# Full addition from three majority operations in DRAM

**Conventions.** Bits take the values 0 and 1, and $\bar x = 1-x$ is the complement. The majority $\mathrm{MAJ}(x,y,z)$ is 1 if at least two of its inputs are 1, and 0 otherwise. The sign $\oplus$ denotes addition modulo 2. A cell stores 1 as the voltage $V$ on its capacitor and 0 as zero voltage. Each column has a bit line and a complement line, both precharged to $V/2$, with a sense amplifier between them. Word lines run across all columns.

## Problem 1. Three cells on one bit line

Three cells of equal capacitance $C_S$ are connected at the same time to a precharged bit line of capacitance $C_B=\rho C_S$. Of the three cells, $k$ store 1. Charge sharing is complete and no charge leaks away. Find the deviation $\delta_k$ of the bit line from $V/2$, and show that an amplifier without offset latches the majority.

**Solution.** Let $V_f$ be the common final voltage. Charge conservation gives

$$kC_SV+\rho C_S\frac V2=(\rho+3)C_SV_f .$$

Subtracting $V/2$ from $V_f$ leaves

$$\delta_k=V_f-\frac V2=\frac{(2k-3)V}{2(\rho+3)} .$$

The complement line stays at $V/2$, so the amplifier responds to the sign of $\delta_k$. This sign is positive for $k=2,3$ and negative for $k=0,1$. The amplifier drives the bit line to $V$ in the first case and to 0 in the second, which is the majority of the stored bits. It drives the complement line to the opposite level.

The three cells are still connected while the amplifier drives the line. **All three therefore end up storing the majority, and their former contents are lost.** An operand that is needed again must be copied beforehand.

For a model array with assumed values $V=$ 1.1 V and $\rho=$ 6, the deviation has magnitude 61.1 mV for $k=1,2$ and 183 mV for $k=0,3$.

## Problem 2. Unequal capacitors

The three cell capacitances are now $x_jC_S$, with each $x_j$ anywhere between $1-\varepsilon$ and $1+\varepsilon$, where $0\le\varepsilon<1$. The amplifier decides correctly if the deviation has the right sign and a magnitude above $V_{\text{off}}$. Which spread $\varepsilon$ guarantees a correct majority for all stored patterns?

**Solution.** Let cells 1 and 2 store 1 and cell 3 store 0. Charge conservation now gives

$$\delta=\frac V2\,\frac{x_1+x_2-x_3}{D},\qquad D=\rho+x_1+x_2+x_3 .$$

The derivatives of the fraction are

$$\frac{\partial}{\partial x_1}\frac{x_1+x_2-x_3}{D}=\frac{\rho+2x_3}{D^2}>0,\qquad
\frac{\partial}{\partial x_3}\frac{x_1+x_2-x_3}{D}=-\frac{\rho+2x_1+2x_2}{D^2}<0 ,$$

and the derivative with respect to $x_2$ equals that with respect to $x_1$. The smallest deviation thus occurs at $x_1=x_2=1-\varepsilon$ and $x_3=1+\varepsilon$:

$$\delta_{\min}=\frac V2\,\frac{1-3\varepsilon}{\rho+3-\varepsilon} .$$

If all three cells store 1, the numerator becomes $x_1+x_2+x_3$ and the deviation is larger for the same capacitances. Exchanging all stored zeros and ones reverses the sign of $\delta$ and keeps its magnitude. The case above is therefore the worst one.

The condition $\delta_{\min}>V_{\text{off}}$ can be solved for $\varepsilon$:

$$\varepsilon<\varepsilon_{\max}=\frac{V-2V_{\text{off}}(\rho+3)}{3V-2V_{\text{off}}} ,$$

provided that $2V_{\text{off}}(\rho+3)<V$. This proviso makes both numerator and denominator positive. For $V_{\text{off}}\to0$ the bound tends to $1/3$.

All three curves start from this common limit and fall as the offset grows, more steeply for a larger capacitance ratio $\rho$. They show $\varepsilon_{\max}$ against $V_{\text{off}}$ at fixed $V=$ 1.1 V. A longer bit line, with its larger $\rho$, thus leaves less room for unequal cells at the same offset.

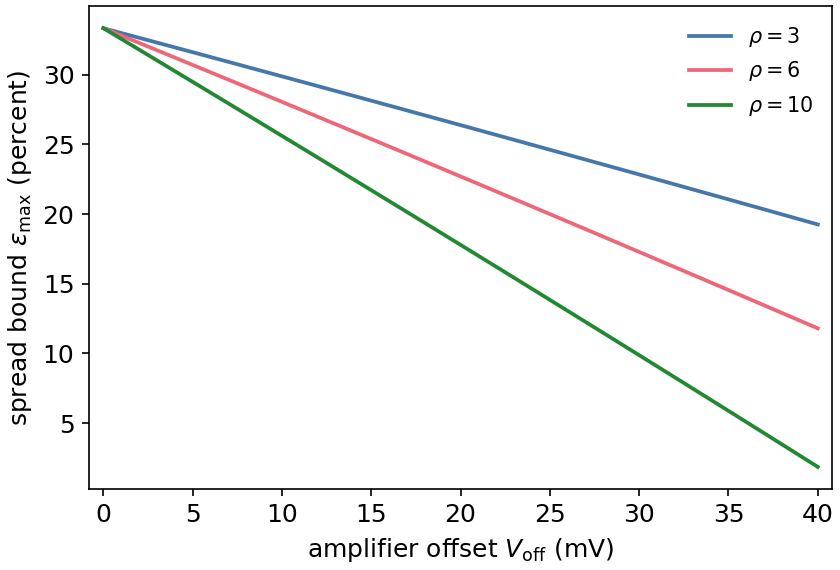

With an assumed $V_{\text{off}}=$ 20 mV, the model array of Problem 1 has $\varepsilon_{\max}=$ 22.7 percent.

## Problem 3. The complement from a dual-contact cell

A dual-contact cell has one capacitor $C_S$ and two transistors. Its *true* word line connects the capacitor to the bit line, and its *complement* word line connects it to the complement line. The amplifier has latched a bit $x$ and can drive any connected capacitor to the level of its line.

(a) Show how the cell supplies $\bar x$ to the bit line. (b) Show that $\mathrm{MAJ}(\bar x,\bar y,\bar z)=\overline{\mathrm{MAJ}(x,y,z)}$.

**Solution.** (a) While $x$ is latched, the complement line stands at $\bar xV$. Raising the complement word line charges the capacitor to this voltage, so the cell stores $\bar x$. The word line is then lowered and both lines are precharged again.

Raising the true word line next connects the capacitor to the bit line. Charge conservation for this single cell gives the deviation

$$\delta=\frac{V}{\rho+1}\left(\bar x-\frac12\right) ,$$

whose sign makes the amplifier latch $\bar x$ on the bit line. In the model array its magnitude is 78.6 mV.

Through its true word line the cell can also take part in a triple activation. It then acts as one of the three cells of Problem 1, with stored bit $\bar x$.

(b) If at least two of $x,y,z$ are 1, at least two of the complements are 0, and the reverse holds with 0 and 1 exchanged. Complementing all inputs therefore complements the majority.

## Problem 4. Carry and sum

Let $a,b$ be operand bits and $c$ the incoming carry. Define

$$K=\mathrm{MAJ}(a,b,c),\qquad M=\mathrm{MAJ}(a,b,\bar c),\qquad S=\mathrm{MAJ}(\bar K,c,M).$$

Show that $a+b+c=2\cdot K+S$ in ordinary arithmetic.

**Solution.** Two special cases of the majority are needed: $\mathrm{MAJ}(x,y,0)$ is the AND of $x$ and $y$, and $\mathrm{MAJ}(x,y,1)$ is their OR.

*Case $c=0$.* Here $K=a\ \text{AND}\ b$ and $M=a\ \text{OR}\ b$. The last majority has one input 0, so

$$S=\bar K\ \text{AND}\ M .$$

This is 1 if at least one of $a,b$ is 1 but not both. Hence $S=a\oplus b$.

*Case $c=1$.* Here $K=a\ \text{OR}\ b$ and $M=a\ \text{AND}\ b$. The last majority has one input 1, so

$$S=\bar K\ \text{OR}\ M .$$

This is 1 if $a$ and $b$ are both 0 or both 1. Hence $S=\overline{a\oplus b}=a\oplus b\oplus 1$.

Both cases are contained in

$$S=a\oplus b\oplus c .$$

The number $a+b+c$ lies between 0 and 3. Its twos digit is 1 if at least two of the bits are 1, which is $K$. Its ones digit is its parity, which is $S$. This proves $a+b+c=2\cdot K+S$.

The full table confirms the result row by row:

| $a$ | $b$ | $c$ | $K$ | $M$ | $S$ |
|---|---|---|---|---|---|
| 0 | 0 | 0 | 0 | 0 | 0 |
| 0 | 0 | 1 | 0 | 0 | 1 |
| 0 | 1 | 0 | 0 | 1 | 1 |
| 0 | 1 | 1 | 1 | 0 | 0 |
| 1 | 0 | 0 | 0 | 1 | 1 |
| 1 | 0 | 1 | 1 | 0 | 0 |
| 1 | 1 | 0 | 1 | 1 | 0 |
| 1 | 1 | 1 | 1 | 1 | 1 |

## Problem 5. Two majority operations do not suffice

Complements and copies are free, and the constants 0 and 1 are available. Show that no circuit with fewer than three three-input majority operations yields $P=a\oplus b\oplus c$.

**Solution.** Call a constant, a variable or a complemented variable a *simple* signal. The parity $P$ changes whenever one variable changes and the other two are held fixed. No simple signal has this property for all three variables, so at least one majority operation is needed.

*A lemma.* Let $x$ and $y$ be simple, let $z$ be any signal, and suppose $\mathrm{MAJ}(x,y,z)=P$. If $y$ is not identical to $\bar x$, some setting of the variables makes $x=y$. This setting fixes at most two variables. The majority then equals $x$ whatever $z$ is, so it does not change with the remaining variable, whereas $P$ does. This contradiction leaves $y=\bar x$, for which $\mathrm{MAJ}(x,\bar x,z)=z$. Hence $z=P$.

*One operation.* All three inputs are simple. By the lemma, $z=P$ would be simple, which is impossible. One operation cannot yield $\bar P$ either, since complementing its inputs would then yield $P$ by Problem 3(b).

*Two operations.* Let $g$ be the output of the first. A complement after the second operation can be moved to its inputs by Problem 3(b), so its output may be taken as $P$ itself.

- If neither $g$ nor $\bar g$ enters the second operation, the case of one operation applies.
- If $g$ or $\bar g$ enters once, the other two inputs are simple. The lemma gives $g=P$ or $\bar g=P$, which one operation cannot achieve.
- If $g$ or $\bar g$ enters more than once, the identities $\mathrm{MAJ}(g,g,x)=g$, $\mathrm{MAJ}(\bar g,\bar g,x)=\bar g$ and $\mathrm{MAJ}(g,\bar g,x)=x$ reduce the output to $g$, $\bar g$ or a simple signal. None of these is $P$.

At least three operations are therefore needed for the sum bit. The three of Problem 4 yield the carry as well, so **three is the minimum for a full adder** under the stated premises.

## Problem 6. Ripple addition of $n$-bit numbers

Let $A=\sum_{i=0}^{n-1}a_i2^i$ and $B=\sum_{i=0}^{n-1}b_i2^i$, and let $c_0$ be an initial carry. Stage $i$ applies Problem 4 to $a_i,b_i,c_i$ and yields $c_{i+1}=K$ and $s_i=S$. Show that the chain adds correctly, and count its majority operations.

**Solution.** Each stage satisfies $a_i+b_i+c_i=2c_{i+1}+s_i$. Multiplying by $2^i$ and summing over $i$ gives

$$A+B+\sum_{i=0}^{n-1}2^ic_i=\sum_{i=0}^{n-1}2^{i+1}c_{i+1}+\sum_{i=0}^{n-1}2^is_i .$$

The two carry sums share the terms $2^ic_i$ with $1\le i\le n-1$. After these cancel,

$$A+B+c_0=2^nc_n+\sum_{i=0}^{n-1}2^is_i .$$

The bits $s_i$ and the final carry $c_n$ thus represent the complete sum. Each of the $n$ stages uses three majority operations, so the chain uses

$$N_{\text{MAJ}}=3n .$$

By Problem 5, this is the smallest number for a chain of $n$ separate full adders, each of which forms its outputs from its own three input bits.

## Problem 7. Bit-serial addition in DRAM with dual-contact cells

Each column of a model array holds its own pair of numbers, with one bit per row. Besides the rows for $a_i$, $b_i$, $s_i$, $c_0$ and $c_n$, there are six ordinary working rows $T_1,T_2,T_3,U_1,U_2,W$ and two dual-contact rows $D,E$. The array can do two kinds of operation, each of which ends with a precharge:

- **Copy:** raise one row, latch its bits, then raise a second word line to write them, or their complements, into another row.
- **Majority:** raise three rows together and latch the majority. A second word line may then be raised to write the result, or its complement, into another row.

The decoder can raise the triples $(T_1,T_2,T_3)$, $(U_1,U_2,D)$ and $(E,W,U_1)$, with $D$ and $E$ connected through their true word lines. The premises of Problems 1 to 3 hold, with a capacitance spread below $\varepsilon_{\max}$.

Give a schedule for $n$-bit addition, count its operations, and find the time for $n=$ 32 and the rate of additions for 8192 columns. Every operation takes an assumed 50 ns.

**Solution.** *Start.* Three copies bring $c_0$ into $T_3$, $c_0$ into $W$, and $\bar c_0$ into $D$ through its complement word line. Stage $i$ then begins with $c_i$ in $T_3$ and $W$, and $\bar c_i$ in $D$.

*Stage $i$.*

| Step | Operation | Result |
|---|---|---|
| 1 | copy $a_i$ to $T_1$ | $T_1=a_i$ |
| 2 | copy $b_i$ to $T_2$ | $T_2=b_i$ |
| 3 | copy $a_i$ to $U_1$ | $U_1=a_i$ |
| 4 | copy $b_i$ to $U_2$ | $U_2=b_i$ |
| 5 | majority of $U_1,U_2,D$ | all three hold $M$ |
| 6 | majority of $T_1,T_2,T_3$, complement to $E$ | all three hold $K$; $E=\bar K$ |
| 7 | majority of $E,W,U_1$, result to row $s_i$ | $s_i=S$ |
| 8 | copy $T_3$ to $W$ | $W=c_{i+1}$ |
| 9 | copy complement of $T_3$ to $D$ | $D=\bar c_{i+1}$ |

Step 7 finds $\bar K$ in $E$, the old carry $c_i$ in $W$, and $M$ in $U_1$. These are the three inputs that Problem 4 requires. The overwriting found in Problem 1 is put to use twice: it leaves $M$ in $U_1$ for step 7, and it leaves the new carry in $T_3$ for the next stage.

*End.* The last stage omits steps 8 and 9. One copy takes $c_n$ from $T_3$ to its own row.

*Count.* The majority operations number $3n$. The copies comprise 3 at the start, $4n$ for the operands, $2(n-1)$ for the carries and 1 at the end:

$$N_{\text{copy}}=3+4n+2(n-1)+1=6n+2 .$$

The total is

$$N=N_{\text{MAJ}}+N_{\text{copy}}=9n+2 .$$

Complements are written $n$ times into $E$ and $n$ times into $D$, which makes $2n$. They take no operations of their own, because each is the second half of a majority or a copy already counted.

*Time and rate.* For $n=$ 32, the schedule has 96 majority operations and 194 copies, together 290 operations, and writes 64 complements. At 50 ns each, the addition takes 14.5 µs. All columns work at the same time, since they share the word lines and each has its own amplifier. The 8192 columns therefore complete 5.65 × 10⁸ additions per second in this model.

**Result.** With $K=\mathrm{MAJ}(a,b,c)$, the sum bit is

$$S=\mathrm{MAJ}\bigl(\bar K,\;c,\;\mathrm{MAJ}(a,b,\bar c)\bigr).$$

Ripple addition of two $n$-bit numbers uses $3n$ majority operations. In the schedule above, these are joined by $6n+2$ row copies, and the dual-contact rows supply the $2n$ complements within the operations already counted.